# Effective threshold of a dual-work-function gate in series

## Question

My DRAM access transistor has a gate made of three segments in series along the channel. The two outer segments, next to the bit-line junction and the storage-node junction, have a low threshold. The middle one has a high threshold. What single threshold $V_{T,\mathrm{eff}}$ should I use for the off current? My first guess was the length-weighted mean of the thresholds. I was also told that the high-threshold segment controls the off current and that making it short costs "only a logarithm". A logarithm of what, and in which quantity?

## Answer

For segments of lengths $L_i$ and thresholds $V_i$, with $L=\sum_i L_i$,

$$
V_{T,\mathrm{eff}}=\frac{nkT}{q}\,\ln\!\left[\sum_i \frac{L_i}{L}\,\exp\!\left(\frac{qV_i}{nkT}\right)\right].
$$

The average is taken over $\exp(qV_i/nkT)$, not over $V_i$. The logarithmic length penalty is a penalty in threshold *voltage*. In *current*, the same penalty is a plain ratio of lengths. The derivation follows.

### Premises and conventions

The transistor is n-channel. The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. Voltages are referred to the source, $q>0$ is the elementary charge, and $Q(x)>0$ is the magnitude of the electron charge per unit area. The current $I$ is positive when conventional current flows from drain to source. I write

$$
v=\frac{kT}{q},\qquad \theta=n v .
$$

1. **Long segments.** The surface potential is uniform within each segment, and the transition regions between segments have vanishing length. The drain voltage does not change the surface potential.
2. **Common parameters.** Width $W$, mobility $\mu$, temperature $T$ and subthreshold factor $n$ are the same in all segments.
3. **Subthreshold operation everywhere.** The gate voltage $V_G$ is far enough below every $V_i$ that the electrons do not influence the surface potential $\psi_i$. Then $\psi_i$ depends on $V_G$ alone, with constant slope $d\psi_i/dV_G=1/n$.
4. **Boltzmann statistics.** With $\varphi(x)$ the electron quasi-Fermi potential, $Q=A\exp[(\psi_i-\varphi)/v]$, where $A$ is the same constant in all segments.
5. **One definition of threshold.** $V_i$ is the gate voltage at which this exponential law, extrapolated upward, gives a common reference charge $Q_0$ at $\varphi=0$. Each $V_i$ is taken at the operating temperature and body bias.
6. **Steady state without side currents.** No carriers are generated, lost or collected along the channel, so $I$ is the same at every $x$.

The boundary values are $\varphi(0)=0$ and $\varphi(L)=V_D>0$.

### Step 1: the charge in each segment

Premise 3 gives $\psi_i(V_G)=\psi_i(V_i)+(V_G-V_i)/n$. Premise 5 gives $A\exp[\psi_i(V_i)/v]=Q_0$. Inserting both into premise 4,

$$
Q(x)=Q_0\,\exp\!\left(\frac{V_G-V_i}{\theta}\right)\exp\!\left(-\frac{\varphi(x)}{v}\right)
\qquad\text{in segment } i .
$$

The gate voltage enters through $\theta=nv$, because only the fraction $1/n$ of a gate-voltage change reaches the surface. The quasi-Fermi potential enters through $v$, without $n$.

### Step 2: the current

The gradient of the quasi-Fermi potential drives the total electron current, drift and diffusion together:

$$
I=W\mu\,Q(x)\,\frac{d\varphi}{dx}.
$$

Inside a segment, differentiating the result of step 1 gives $dQ/dx=-(Q/v)\,d\varphi/dx$. Therefore

$$
I=-W\mu v\,\frac{dQ}{dx}=-WD\,\frac{dQ}{dx},\qquad D=\mu v,
$$

where $D=\mu v$ is the Einstein relation. The current inside each segment is thus pure diffusion, as it must be where the surface potential is flat.

### Step 3: what is continuous at a segment boundary

The charge $Q$ is not continuous there. Across a transition region of length $t$, the change of $\varphi$ is

$$
\Delta\varphi=\int \frac{I}{W\mu Q}\,dx\;\le\;\frac{I\,t}{W\mu Q_{\min}},
$$

with $Q_{\min}>0$ the smallest charge in that region. This vanishes as $t\to0$, so $\varphi$ is continuous. Step 1 then shows that $Q$ jumps by the factor $\exp[(V_i-V_{i+1})/\theta]$ on going from segment $i$ to segment $i+1$. Joining the diffusion solutions with a continuous $Q$ would be wrong whenever the thresholds differ.

### Step 4: integrate from source to drain

Insert the charge into the current equation and separate the variables. In segment $i$,

$$
\frac{I}{W\mu Q_0}\exp\!\left(\frac{V_i-V_G}{\theta}\right)dx
=\exp\!\left(-\frac{\varphi}{v}\right)d\varphi .
$$

The factor in front of $dx$ is constant within a segment, because $I$ is constant by premise 6. Integrating the left side over all segments gives a sum. Since $\varphi$ is continuous, the integrals on the right side join into one integral from $0$ to $V_D$:

$$
\frac{I}{W\mu Q_0}\,e^{-V_G/\theta}\sum_i L_i\,e^{V_i/\theta}
=\int_0^{V_D}e^{-\varphi/v}\,d\varphi
=v\left(1-e^{-V_D/v}\right).
$$

Define $S=\sum_i L_i e^{V_i/\theta}$. Then

$$
I=\frac{W\mu Q_0 v}{S}\;e^{V_G/\theta}\left(1-e^{-V_D/v}\right).
$$

The segments add like resistors in series, each contributing $L_i e^{V_i/\theta}$. Their order does not affect $S$.

### Step 5: define and find the effective threshold

Let $V_{T,\mathrm{eff}}$ be the threshold of a uniform transistor with the same $W$, $L$, $\mu$, $n$ and $Q_0$ that carries the same current at the same $V_G$ and $V_D$. For a uniform gate, step 4 gives $S=L\,e^{V_{T,\mathrm{eff}}/\theta}$. All other factors agree, so equal currents require

$$
L\,e^{V_{T,\mathrm{eff}}/\theta}=\sum_i L_i\,e^{V_i/\theta}.
$$

Taking the logarithm gives the formula at the top. Neither $V_G$ nor $V_D$ appears in it, so one number describes the whole range in which the premises hold.

Two properties follow:

- The exponential is convex, so Jensen's inequality gives $V_{T,\mathrm{eff}}\ge\sum_i (L_i/L)V_i$. With unequal thresholds the inequality is strict, and your first guess overestimates the off current.
- With unequal thresholds $V_{T,\mathrm{eff}}$ lies above the lowest $V_i$. At $V_G=V_{T,\mathrm{eff}}$ premise 3 is therefore violated in that segment. The effective threshold is an extrapolation of the off branch, not a turn-on voltage.

### Step 6: which segment is in control?

Define the weights

$$
w_i=\frac{L_i e^{V_i/\theta}}{S},\qquad \sum_i w_i=1 .
$$

Since $\ln I$ depends on the segments through $-\ln S$,

$$
\frac{\partial V_{T,\mathrm{eff}}}{\partial V_i}=w_i,\qquad
\frac{\partial \ln I}{\partial V_i}=-\frac{w_i}{\theta},\qquad
\frac{\partial \ln I}{\partial \ln L_i}=-w_i .
$$

The first derivative is taken at fixed lengths, and the last at fixed thresholds and fixed other lengths. A segment controls the off current when its weight is close to 1.

The weight is not the segment's share of the voltage. Let $y=e^{-\varphi/v}$, which falls from $1$ at the source to $y_D=e^{-V_D/v}$ at the drain. Integrating step 4 over one segment shows that $y$ falls there by $w_i(1-y_D)$. The weights divide the drop of $y$, while the drop of $\varphi=-v\ln y$ is divided differently.

### Step 7: the three-segment gate

Let the outer segments have threshold $V_L$ and the middle one $V_H>V_L$, with middle length $L_H$. Write $f=L_H/L$ and $\Delta=V_H-V_L$. Factoring $e^{V_H/\theta}$ out of the sum gives

$$
V_{T,\mathrm{eff}}=V_H+\theta\ln\!\left[f+(1-f)\,e^{-\Delta/\theta}\right].
$$

The bracket lies between $f$ and $1$, so the threshold lost relative to a uniform high-threshold gate of length $L$ obeys

$$
0<V_H-V_{T,\mathrm{eff}}<\theta\ln\frac{1}{f}.
$$

This is the logarithmic length penalty. The corresponding current ratio is

$$
\frac{I}{I_{\text{uniform }V_H}}=\frac{1}{f+(1-f)e^{-\Delta/\theta}}<\frac{L}{L_H}.
$$

When $(1-f)e^{-\Delta/\theta}\ll f$, the weight $w_H$ of the middle segment approaches 1 and both upper bounds are approached. The off current is then inversely proportional to $L_H$: halving the middle segment at fixed $V_H$ doubles the current, which is equivalent to losing $\theta\ln2$ of threshold.

The middle segment takes the larger weight, $w_H>1/2$, when

$$
\Delta>\theta\ln\frac{1-f}{f}.
$$

A high threshold alone is therefore not sufficient for control if the segment is too short.

### Numerical illustration

Take a model transistor at 358 K with $W=$ 20 nm and segment lengths of 60 nm, 80 nm and 60 nm from bit line to storage node. The bit line is the source at 0 V, the storage node is at $V_D=$ 1 V, and the gate is at $V_G=$ 0 V.

The assumed model parameters are $V_L=$ 0.5 V, $V_H=$ 0.8 V, $n=$ 1.3, $\mu=$ 200 cm²/(V s) and $Q_0/q=$ 1 × 10¹² cm⁻². The premises above, including long segments, are assumed to hold for this model.

The voltage scale is $\theta=$ 40.1 mV. The gate lies 12.5 $\theta$ below even the low threshold, so all segments are on the exponential branch. With $f=$ 0.400,

- the effective threshold is 0.763 V;
- the loss relative to $V_H$ is 36.7 mV;
- the length-weighted mean would be 0.620 V, which overestimates the off current by a factor of 35.6.

The off currents for the same total length are:

| Gate | Threshold (V) | Off current (A) |
|---|---:|---:|
| uniform, low threshold | 0.5 | 3.81 × 10⁻¹³ |
| three segments | 0.763 | 5.36 × 10⁻¹⁶ |
| uniform, high threshold | 0.8 | 2.15 × 10⁻¹⁶ |

The three-segment gate leaks 2.50 times as much as the uniform high-threshold gate. The weights and the quasi-Fermi potential drops are:

| Segment | Weight $w_i$ | Drop of $\varphi$ (mV) |
|---|---:|---:|
| bit-line side, low | 4.23 × 10⁻⁴ | 0.0130 |
| middle, high | 0.999 | 240 |
| storage-node side, low | 4.23 × 10⁻⁴ | 760 |

The storage-node segment takes more than half of the quasi-Fermi potential drop, yet the middle segment has the weight 0.999. In this model the middle segment sets the off current, and its limited length costs 36.7 mV of threshold, or equivalently a factor of 2.50 in current.

The plot below shows the effective threshold and the length-weighted mean against the middle-segment fraction $f$, with $V_L=$ 0.5 V, $V_H=$ 0.8 V, $n=$ 1.3 and $T=$ 358 K held fixed. As the middle segment is shortened, $V_{T,\mathrm{eff}}$ falls only logarithmically over the plotted range and stays closer to $V_H$ than the mean, which falls linearly.

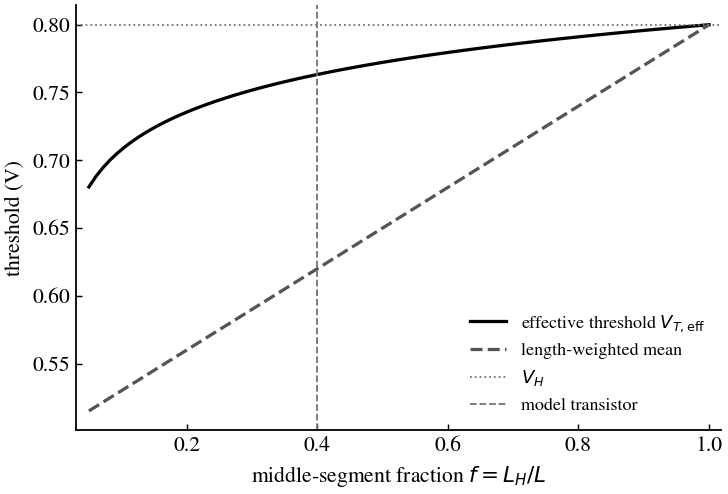

